The Majumdar form of the Clebsch–Gordan coefficient

1. Conventions and result

Two angular momenta j₁ and j₂ can be described by product states |j₁,m₁⟩|j₂,m₂⟩ or by eigenstates |J,M⟩ of their sum. The Clebsch–Gordan coefficient C = ⟨j₁,m₁; j₂,m₂|J,M⟩ converts one description into the other. It vanishes unless M = m₁+m₂, and J runs in unit steps from |j₁−j₂| to j₁+j₂.

Set ħ = 1 and take orthonormal states, with ladder operators that act as

J±|j,m⟩ = √[(j∓m)(j±m+1)] |j,m±1⟩.   (1)

We use the Condon–Shortley phases: (1) holds for each part and for the sum, and C is real and positive when M = J and m₁ = j₁.

Nine non-negative integers, which form the Regge array, shorten the algebra:

b = J−j₁+j₂     a = J+j₁−j₂     n = j₁+j₂−J
p = j₁−m₁       q = j₂−m₂       w = J+M
u = j₁+m₁       v = j₂+m₂       k = J−M

They obey 2j₁ = a+n = p+u, 2j₂ = b+n = q+v, 2J = a+b = k+w and p+q = n+k. The reciprocal factorial of a negative integer is zero. B(r,i) denotes the binomial coefficient r!/[i!(r−i)!], which is zero unless 0 ≤ i ≤ r.

The Majumdar form, to be derived twice, is

C = (−1)^p √Q · T,   (2)

Q = (2J+1) a! k! q! u! v! / [(j₁+j₂+J+1)! b! n! p! w!],

T = Σₛ (−1)^s (2J−s)! (n+s)! / [s! (a−s)! (k−s)! (n−p+s)!].

The integer s runs from max(0, p−n) to min(a,k). In terms of the quantum numbers, n−p = j₂−J+m₁ and 2J+n+1 = j₁+j₂+J+1.

2. First derivation: ladder operators and a binomial transformation

This route builds the state with M = J, lowers it k times and rearranges the resulting sum.

Step 1: rescale the states. For one angular momentum j, define |r) = √[r!/(2j−r)!] |j,j−r⟩, with |r) = 0 for r > 2j. Equation (1) becomes

J₋|r) = |r+1),     J₊|r) = r(2j−r+1) |r−1).

The rescaled product state |p,q) has squared norm p! q!/(u! v!).

Step 2: find the top state. Write |J,J⟩ = Σᵣ αᵣ |r,n−r), with r from 0 to n. The total raising operator J₁₊+J₂₊ must annihilate it. Setting the coefficient of |r,n−r−1) to zero gives

(r+1)(a+n−r) αᵣ₊₁ + (n−r)(b+r+1) αᵣ = 0.

The solution is

αᵣ = A (−1)^r B(a+n−r,a) B(b+r,b),

and the phase convention requires A > 0.

The squared norm of |r,n−r) is 1/[a! b! B(a+n−r,a) B(b+r,b)], so normalisation demands

A² Σᵣ B(a+n−r,a) B(b+r,b) = a! b!.

Now B(b+r,b) is the coefficient of ξ^r in (1−ξ)^(−b−1). The sum is therefore the coefficient of ξⁿ in (1−ξ)^(−a−b−2), which is B(2J+n+1,n). Hence

A² = a! b! n! (2J+1)!/(2J+n+1)!.   (3)

Step 3: lower k times. Repeated use of (1) gives

(J₁₋+J₂₋)^k |J,J⟩ = √[k! (2J)!/w!] |J,M⟩.

The two lowering operators commute, so the term with t steps on the first part and k−t on the second has weight B(k,t). It reaches |p,q) from the component r = p−t. Put c = n−p and return to normalised states:

C = (−1)^p A √[w! p! q!/(k! (2J)! u! v!)] W(a,p),   (4)

W(a,p) = Σₜ (−1)^t B(k,t) B(c+a+t,a) B(b+p−t,b).

Equation (4) is Racah's first formula.

Step 4: expose a symmetry. Insert Vandermonde's identity

B(c+a+t,a) = Σᵢ B(t,i) B(c+a,a−i)

and use B(k,t) B(t,i) = B(k,i) B(k−i,t−i). The sum over t is then (−1)^i times the coefficient of ξ^(p−i) in (1−ξ)^(k−i) (1−ξ)^(−b−1). That coefficient is B(b+p−k,p−i). Writing out the factorials gives

W(a,p) = (c+a)! (b+p−k)! Σᵢ (−1)^i B(k,i) / [(a−i)! (p−i)! (c+i)! (b−k+i)!].   (5)

This step needs c+a and b+p−k to be non-negative, which holds because they equal u and v.

Now exchange a and p at fixed b, c and k. The two numbers become c+p = n and b+a−k = w, again non-negative, and the sum in (5) does not change. Therefore

W(a,p)/(u! v!) = W(p,a)/(n! w!).   (6)

The exchange sends a ↔ p, n ↔ u and w ↔ v: it transposes the Regge array.

Step 5: collect the factors. By the definition of W,

W(p,a) = Σₛ (−1)^s B(k,s) B(n+s,p) B(2J−s,b) = k! T/(p! b!).

Substitution of this and (6) into (4) gives

C = (−1)^p A √[w! p! q!/(k! (2J)! u! v!)] · u! v! k! T/(n! w! p! b!).

By (3), the positive factor that multiplies (−1)^p T has square Q. This proves (2) and shows that the Majumdar form is the Regge transpose of Racah's first formula.

3. Second derivation: a differential eigenvalue equation

This route solves the eigenvalue problem of the squared total angular momentum at fixed M, in a basis where it reduces to a two-term recursion.

Step 1: turn states into polynomials. Represent |j,j−r⟩ by √B(2j,r) x^r, and define the inner product by making these monomials orthonormal. The operators d/dx and 2jx − x² d/dx then reproduce J₊ and J₋ of (1). With x for the first part and y for the second, the total operators are

J₊ = ∂/∂x + ∂/∂y,

J₋ = 2j₁x + 2j₂y − x² ∂/∂x − y² ∂/∂y.

The coupled state becomes a homogeneous polynomial of degree n+k,

F = Σₚ C √[B(2j₁,p) B(2j₂,q)] x^p y^q,   (7)

where C depends on p and q = n+k−p. The operator K = J₋J₊ is the squared total angular momentum minus Jz(Jz+1). Since J(J+1) − M(M+1) = k(w+1), the polynomial satisfies

K F = k(w+1) F.   (8)

Step 2: choose a basis. Put z = y−x. Differentiation gives

J₊ z^r y^l = l z^r y^(l−1),

J₋ z^r y^l = (2j₁+2j₂−2r−l) z^r y^(l+1) − (2j₁−r) z^(r+1) y^l.

The polynomials eₛ = z^(n+s) y^(k−s), with s from −n to k, are a basis for all homogeneous polynomials of degree n+k. Applying the two rules in turn yields

K eₛ = (k−s) [(w+1−s) eₛ − (a−s) eₛ₊₁].   (9)

Step 3: solve the recursion. Insert F = Σₛ fₛ eₛ into (8). Because k(w+1) − (k−s)(w+1−s) = s(2J+1−s), the coefficients obey

s(2J+1−s) fₛ = −(k−s+1)(a−s+1) fₛ₋₁,

with zero on the right at s = −n. Since s ≤ k ≤ 2J, the factor on the left is nonzero for every s ≠ 0. Working upward from s = −n, all fₛ with negative s vanish, f₀ is free, and

fₛ = f₀ (−1)^s a! k! (2J−s)! / [(2J)! s! (a−s)! (k−s)!].   (10)

The series ends at s = min(a,k).

Step 4: fix the scale. Write f₀(k) for the leading coefficient of the state with M = J−k. In the relation J₊|J,M⟩ = √[k(w+1)] |J,M+1⟩, compare the coefficients of zⁿ y^(k−1):

k f₀(k) = √[k(2J−k+1)] f₀(k−1).

It follows that f₀(k) = N √B(2J,k), where N zⁿ is the normalised state with k = 0. Its term with m₁ = j₁ is N yⁿ, so N > 0.

To find N, set k = 0 and define the overlaps Iₛ = ⟨zⁿ|eₛ⟩. Each eₛ now represents a state, because its degree n exceeds neither 2j₁ nor 2j₂. The operator K is Hermitian and annihilates zⁿ, so ⟨zⁿ|K eₛ⟩ = 0. For negative s, equation (9) turns this into

(2J+1−s) Iₛ = (a−s) Iₛ₊₁.

The starting value is I₋ₙ = ⟨zⁿ|yⁿ⟩ = 1/B(2j₂,n). After n steps,

1/N² = I₀ = n! a! b! (2J+n+1)! / [(2j₁)! (2j₂)! (2J+1)!].   (11)

Step 5: read off C. The coefficient of x^p y^q in eₛ is (−1)^p B(n+s,p). Summing it with the weights (10) and comparing with (7) gives

C = (−1)^p N √[B(2J,k)/(B(2j₁,p) B(2j₂,q))] · a! k! T/((2J)! p!).

Square the positive factor that multiplies (−1)^p T and insert (11). The factorials (2j₁)! and (2j₂)! cancel, (2J+1)!/(2J)! leaves 2J+1, and the result is Q. This proves (2) again.

4. What each route assumes

Both routes assume two mutually commuting angular momenta, each integer or half-integer, with orthonormal states that obey (1). Both take J in the range stated in Section 1 and M = m₁+m₂. The overall sign comes from the Condon–Shortley convention, through A > 0 in one route and N > 0 in the other. Neither uses a Hamiltonian, so (2) is independent of the interaction that couples the two parts.

The first route uses the fact that a state of definite M annihilated by J₊ heads a multiplet with J = M. Its other tools are the binomial series and Vandermonde's identity. It constructs the coupled state, and it proves the transposition rule (6) along the way.

The second route takes the existence of |J,M⟩ from the addition rule for angular momenta. It uses the polynomial representation and the Hermiticity of K, and needs neither Vandermonde's identity nor the Regge symmetry. When k > b, individual eₛ contain powers of y above 2j₂, which represent no state. These powers cancel in F, because the coupled state solves (8) and Step 3 shows that the solution is unique up to a factor.

5. Example: the level ⁶F₁/₂ of Dy³⁺

Model a Dy³⁺ dopant in a gate oxide as an ion in the level ⁶F₁/₂, assuming pure LS coupling and no admixture of other levels by the host. The label specifies orbital angular momentum L = 3, spin S = 5/2 and J = 1/2.

Take j₁ = L, j₂ = S and M = −1/2. Then a = k = 1, b = w = 0, n = 5, q = u = 6−p and v = p−1, with p from 1 to 6. The terms s = 0 and s = 1 give

T = 5!/(5−p)! − 6!/(6−p)! = −p · 5!/(6−p)!,

Q = 2 [(6−p)!]² / (p · 5! · 7!).

Equation (2) reduces to C = (−1)^(p+1) √(p/21), with these values:

m₁ = 2, m₂ = −5/2:   C = 0.2182
m₁ = 1, m₂ = −3/2:   C = -0.3086
m₁ = 0, m₂ = −1/2:   C = 0.3780
m₁ = −1, m₂ = 1/2:   C = -0.4364
m₁ = −2, m₂ = 3/2:   C = 0.4880
m₁ = −3, m₂ = 5/2:   C = -0.5345

The probabilities C² add to one. Weighting m₁ and m₂ with them gives ⟨Lz⟩ = -1.333 and ⟨Sz⟩ = 0.833.

The weighting of m₁ with C² can be followed in the plot, which shows the six coefficients from (2) against m₁ = 3−p at fixed L = 3, S = 5/2, J = 1/2 and M = −1/2. They alternate between the two branches ±√(p/21) and grow in magnitude toward m₁ = −3. The weight therefore lies mostly at negative m₁, and the marked mean ⟨Lz⟩ = -1.333 falls below M, so that ⟨Sz⟩ = M − ⟨Lz⟩ is positive.

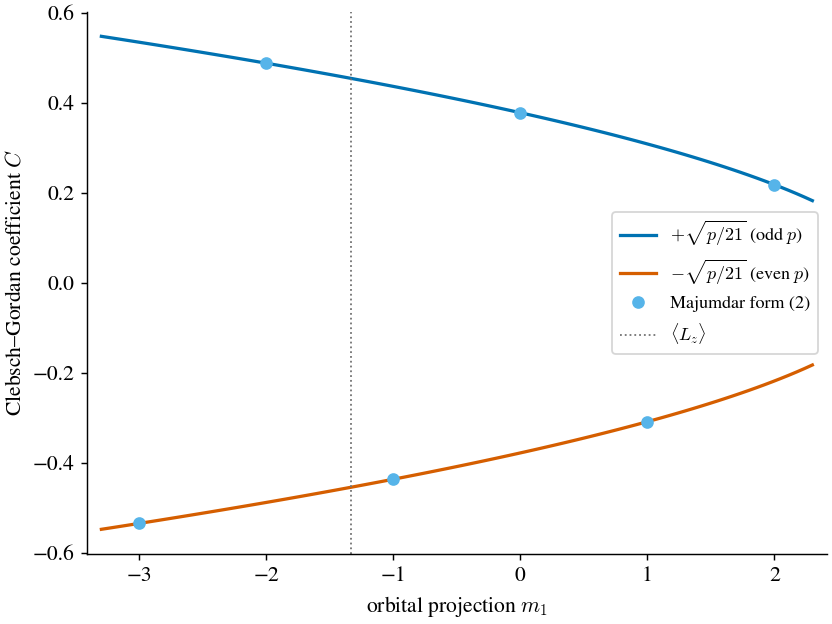

With assumed orbital and spin g factors g₁ = 1 and g₂ = 2, the g factor of the model level is

g = (g₁⟨Lz⟩ + g₂⟨Sz⟩)/M = -0.667.

This equals the value of Landé's formula,

g = (g₁+g₂)/2 + (g₁−g₂) [L(L+1) − S(S+1)]/[2J(J+1)].

The model's g factor is negative because ⟨Sz⟩ has the opposite sign to M and its weighted contribution outweighs the orbital one.